\section*{Can harmonic cutoffs from a carbon plume give both the binding energy and the laser intensity?}

\textbf{Question.} I drive high harmonics in the C$^+$ ions of a graphite ablation plume with linearly polarized light of wavelength 1600 nm. I know the peak intensity in the plume only relative to its largest value, $x=\mathcal I/\mathcal I_1$. My cutoff photon energies $\Omega_i$ (made for this exercise and rounded to whole electronvolts) have independent standard errors $\sigma=1$ eV:

\begin{center}
\begin{tabular}{lcccccc}
$x_i$ & 0.5 & 0.6 & 0.7 & 0.8 & 0.9 & 1.0 \\
$\Omega_i$ (eV) & 143 & 165 & 188 & 209 & 231 & 255
\end{tabular}
\end{center}

How do I get the binding energy $I_p$ and the intensity $\mathcal I_1$ from the Lewenstein model? Is the intercept of a straight line through these points simply $I_p$? Do I need the dipole matrix element, and how do my errors carry through?

\bigskip
\textbf{Answer.} To first order in the ratio of $I_p$ to the ponderomotive energy, the intercept is $1.32\,I_p$ and the slope gives $\mathcal I_1$. The matrix element enters neither, as the derivation shows.

\subsection*{The dipole}

Use atomic units. Treat each ion as one active electron in a state $|0\rangle$ of energy $-I_p$, coupled by $zF(t)$ to the field $F=F_0\cos\omega t=-dA/dt$ along $z$. Then $A=-A_0\sin\omega t$ with $A_0=F_0/\omega$, and the ponderomotive energy is $U_p=A_0^2/4$. Neglect depletion, other bound states, the force of the core on the freed electron and the continuum--continuum part of the dipole. Assume that each reading is the cutoff of a single C$^+$ ion at the peak intensity.

The continuum states are plane waves of kinetic momentum $\mathbf v=\mathbf p+\mathbf A(t)$, normalized to a delta function. With $d(\mathbf v)=\langle\mathbf v|z|0\rangle$, and with the phase $e^{iI_pt}$ factored out, their amplitudes obey $i\dot B=(v^2/2+I_p)B+Fd$. Hence
\begin{equation}
B=-i\int_{-\infty}^{t}dt'\,F(t')\,d(\mathbf p+\mathbf A(t'))\,e^{-iS},\qquad
S=\int_{t'}^{t}dt''\left[\frac{(\mathbf p+\mathbf A(t''))^2}{2}+I_p\right].
\end{equation}
For an excursion time $\tau=t-t'$ the action is $S_s+\tau(\mathbf p-\mathbf p_s)^2/2$, where $\mathbf p_s=-\tau^{-1}\int_{t'}^{t}\mathbf A\,dt''$ and $S_s$ is the action at $\mathbf p_s$. Taking $d$ as slowly varying, the momentum integral in the dipole moment $D=-\langle z\rangle$ is Gaussian:
\begin{equation}
D(t)=i\int_0^\infty d\tau\left(\frac{\pi}{\epsilon+i\tau/2}\right)^{3/2}
d^*(\mathbf p_s+\mathbf A(t))\,d(\mathbf p_s+\mathbf A(t-\tau))\,F(t-\tau)\,e^{-iS_s}+\text{c.c.}
\end{equation}
Here $\epsilon$ is a positive infinitesimal. The squared modulus of the Gaussian factor is $(2\pi/\tau)^3$, so wave-packet spreading lowers the yield of an orbit as $\tau^{-3}$.

\subsection*{Saddle points and cutoff}

The component of $D$ at frequency $\Omega$ has the phase $S-\Omega t$. Assume $U_p\gg\omega$ and treat all prefactors as slowly varying. Stationarity in $t'$, $\mathbf p$ and $t$ gives
\begin{equation}\label{eq:saddle}
\frac{(p+A(t'))^2}{2}=-I_p,\qquad
\int_{t'}^{t}(p+A)\,dt''=0,\qquad
\frac{(p+A(t))^2}{2}+I_p=\Omega ,
\end{equation}
with $\mathbf p$ along $z$. These describe tunnelling at a complex time, return to the core and recombination, and none contains $d$.

Put $\omega t=\chi+\theta$ and $\omega t'=\chi-\theta$, and keep excursions shorter than one period, $0<\operatorname{Re}\theta<\pi$. The return condition gives $p=A_0\sin\chi\,\sin\theta/\theta$. Define $R$ and $\beta$ by
\begin{equation}
R\cos\beta=\frac{\sin\theta}{\theta}-\cos\theta,\qquad R\sin\beta=\sin\theta .
\end{equation}
Differentiation gives
\begin{equation}\label{eq:der}
\frac{dR}{d\theta}=-\frac{R\cos2\beta}{\theta},\qquad
\frac{d\beta}{d\theta}=\frac{\sin2\beta}{\theta}-1 .
\end{equation}
In units of $A_0$ the initial velocity is $u=R\sin(\chi+\beta)$ and the return velocity is $w=R\sin(\chi-\beta)$. The first of Eqs.~\eqref{eq:saddle} is solved by $u=-i\gamma$, with $\gamma^2=I_p/2U_p$. Eliminating $\chi$,
\begin{equation}\label{eq:w}
w(\theta)=\sqrt{R^2+\gamma^2}\,\sin2\beta-i\gamma\cos2\beta,\qquad \Omega=I_p+2U_pw^2 .
\end{equation}
The other choices of sign give $-w$ or the complex conjugate solution, with the same $\operatorname{Re}\Omega$.

For $\gamma=0$, Eq.~\eqref{eq:der} gives $dw/d\theta=R\cos2\beta\,(\sin2\beta/\theta-2)$. The maximum of $w$ lies at $\cos2\beta=0$, that is at
\begin{equation}
\frac1{\theta_*}-\cot\theta_*=1,\qquad \theta_*=2.043,\qquad R_*=\sqrt2\,\sin\theta_* .
\end{equation}
Each lower return energy is reached by a short orbit, $\theta<\theta_*$, and a long one, $\theta>\theta_*$. They merge at $\tau_*=2\theta_*/\omega=3.47$ fs, so to leading order the spreading factor at the cutoff is the same for all six readings.

For $\gamma>0$ the two solutions merge where $dw/d\theta=0$, at a complex energy whose real part we define as the cutoff $\Omega_{\max}$. To second order in $\gamma$ and $\delta=\theta-\theta_*$,
\begin{equation}
w=R_*+\frac{\gamma^2}{2R_*}-i\gamma g\delta-\frac{R_*g}{2}\left(2-\frac1{\theta_*}\right)\delta^2,
\qquad g=2-\frac{2}{\theta_*}.
\end{equation}
This is stationary at $\delta=-i\gamma/[R_*(2-1/\theta_*)]$, where $w=R_*+\gamma^2/[2R_*(2\theta_*-1)]$. Therefore, for $I_p\ll U_p$,
\begin{equation}\label{eq:cut}
\Omega_{\max}=\kappa_1U_p+\kappa_2I_p,\qquad
\kappa_1=4\sin^2\theta_*=3.17,\qquad
\kappa_2=\frac{2\theta_*}{2\theta_*-1}=1.32.
\end{equation}
Reversing the sign of $\gamma$ conjugates the solution, so the real part is even in $\gamma$ and the next term is of order $I_p^2/U_p$.

\subsection*{Inversion}

Write $U_p=U_1x$. Equation~\eqref{eq:cut} becomes the line $\Omega_{\max}=mx+b$, with $m=\kappa_1U_1$ and $b=\kappa_2I_p$. For $N=6$ points with mean $\bar x=0.75$ and $S_{xx}=\sum_i(x_i-\bar x)^2=0.175$, least squares gives
\begin{equation}\label{eq:fit}
m=\sum_ik_i\Omega_i,\quad b=\sum_il_i\Omega_i,\qquad
k_i=\frac{x_i-\bar x}{S_{xx}},\quad l_i=\frac1N-\bar xk_i .
\end{equation}
Your data yield $m=222.6$ eV and $b=31.6$ eV. The squared residuals sum to $2.3\,\sigma^2$ for four degrees of freedom. Dividing by $\kappa_1$ and $\kappa_2$ gives $U_1=70.1$ eV and $I_p=23.8$ eV. Reading the intercept itself as $I_p$ would overestimate it by 7.7 eV.

The readings, plotted against the relative intensity $x$, lie close to the fitted line, which meets the axis $x=0$ at $b=31.6$ eV, above the horizontal mark at $I_p=23.8$ eV. The data cover only $x=0.5$ to 1.0, so the binding energy rests on an extrapolation as long as the measured range itself.

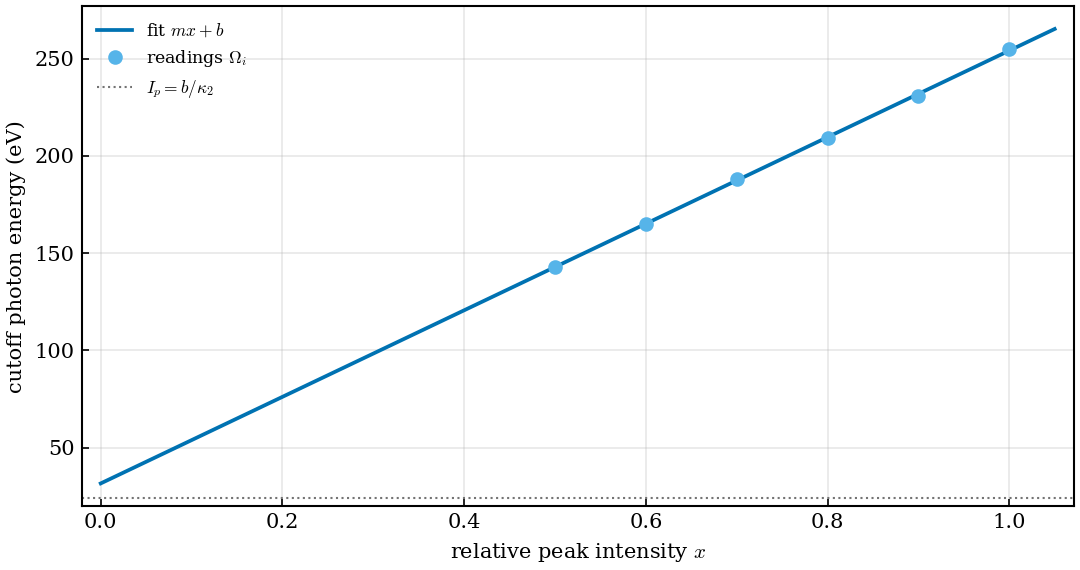

\subsection*{How the errors carry through}

\emph{Random errors.} Equation~\eqref{eq:fit} is linear in the data, so errors $e_i$ in the readings produce
\begin{equation}\label{eq:prop}
\Delta U_1=\frac1{\kappa_1}\sum_ik_ie_i,\qquad \Delta I_p=\frac1{\kappa_2}\sum_il_ie_i .
\end{equation}
Use $\langle e_ie_j\rangle=\sigma^2\delta_{ij}$, $\sum_ik_i=0$ and $\sum_ik_i^2=1/S_{xx}$ to obtain the standard errors
\begin{equation}
\sigma_U=\frac{\sigma}{\kappa_1\sqrt{S_{xx}}}=0.75\ \text{eV},\qquad
\sigma_{I_p}=\frac{\sigma}{\kappa_2}\sqrt{\frac1N+\frac{\bar x^2}{S_{xx}}}=1.4\ \text{eV}.
\end{equation}
The term $\bar x^2/S_{xx}$, which comes from extrapolating to $x=0$, dominates the second root. Since $\sum_ik_il_i=-\bar x/S_{xx}$, the correlation coefficient of the two estimates is
\begin{equation}
\rho=-\frac{\bar x}{\sqrt{\bar x^2+S_{xx}/N}}=-0.975.
\end{equation}
An intensity that comes out too high thus tends to go with a binding energy that comes out too low.

\emph{Calibration errors.} A common offset $e_i=\eta$ leaves $U_1$ unchanged and shifts $I_p$ by $\eta/\kappa_2$, because $\sum_il_i=1$. A common scale error in the $x_i$ changes $U_1$ and leaves $I_p$ unchanged. If every $x_i$ is recorded too high by $x_0$, the slope is unchanged and $\Delta I_p=-mx_0/\kappa_2$. For an assumed $x_0=0.01$ this is $-1.7$ eV, larger in magnitude than $\sigma_{I_p}$. All three errors map a straight line onto a straight line, so the residuals cannot reveal them.

\emph{Truncation of the cutoff law.} The fitted $I_p/U_p$ runs from 0.68 at the lowest intensity to 0.34 at the highest. To find the effect of the omitted terms, solve $dw/d\theta=0$ numerically for the full Eq.~\eqref{eq:w} at the fitted parameters. The resulting cutoff minus the value of Eq.~\eqref{eq:cut} runs from $-0.55$ eV to $-0.29$ eV over the same range. Subtracting these differences from the readings changes $I_p$ by $0.58$ eV and $U_1$ by $-0.16$ eV, according to Eq.~\eqref{eq:prop}. Both shifts are smaller in magnitude than the standard errors.

\subsection*{Result}

In SI units the peak intensity is $\mathcal I_1=2\varepsilon_0cm_e\omega^2U_1/e^2$, with $m_e$ the electron mass and $e$ the elementary charge. With the truncation correction applied once, and with the standard errors of the linear fit, the model gives for your readings
\begin{equation}
I_p=(24.4\pm1.4)\ \text{eV},\qquad
U_1=(70.0\pm0.8)\ \text{eV},\qquad
\mathcal I_1=(293\pm3)\ \text{TW/cm}^2 .
\end{equation}